# Five peaks, but not a count from zero to four

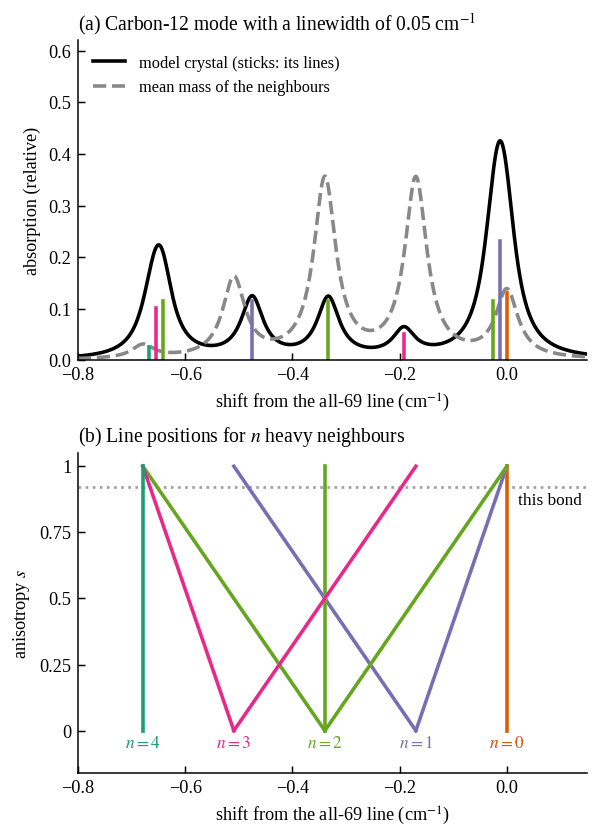

Put a carbon atom in gallium arsenide, in place of an arsenic atom, and it has four gallium neighbours. Each can be light (mass 69) or heavy (mass 71). Heavier neighbours slow the carbon's vibration slightly, so five peaks in the absorbed infrared light seem easy to explain: none, one, two, three or four heavy neighbours.

The dashed curve in panel (a) follows that idea, using only the neighbours' average mass. The black curve comes from a model crystal that keeps the four atoms separate. It also has five peaks, but look at the second from the right, near −0.19. The obvious reading is "one heavy neighbour". The stick beneath it is magenta, the colour for three.

The reason is direction. Carbon can vibrate in three independent directions, and its bonds are much stiffer lengthwise than sideways. Motion along a bond shakes the neighbour at its end; motion across the bond hardly disturbs it. A single heavy neighbour therefore slows one vibration and leaves two almost unchanged. The blue sticks show this: the one near zero is twice as tall as the one near −0.48.

Now the magenta stick makes sense. With four heavy neighbours, every vibration shifts by about −0.67 (teal). Make one neighbour light again, and motion along its bond recovers the 0.48 that a heavy atom there would cost. That leaves −0.19.

Panel (b) shows how the disguise arises. At the bottom, a neighbour responds equally whichever way carbon moves, and each count has its own position. Going up, the response becomes more one-directional and the lines fan out. At the top, where only motion along the bond counts, they meet again at the same five positions, with the colours reshuffled. The dotted line marks the bond in this model: close enough to the top for nearby lines to blur into five peaks.

Misreading them would be costly. Stick heights give shares of the total absorption, and the three under the tallest peak add up to about 0.48. Suppose you took that whole peak to mean "all four neighbours light". The chance that any one neighbour is light would then be the fourth root of 0.48, or 0.83, making 17% of the gallium heavy. The model contains 40%.

The bond stiffnesses and the peak width here are chosen, not measured, and the heights assume that the absorption comes mainly from carbon's own motion. Within those limits, the number of peaks cannot tell the two explanations apart. Their heights can: the average-mass picture puts its two tallest peaks where the model crystal has only small ones.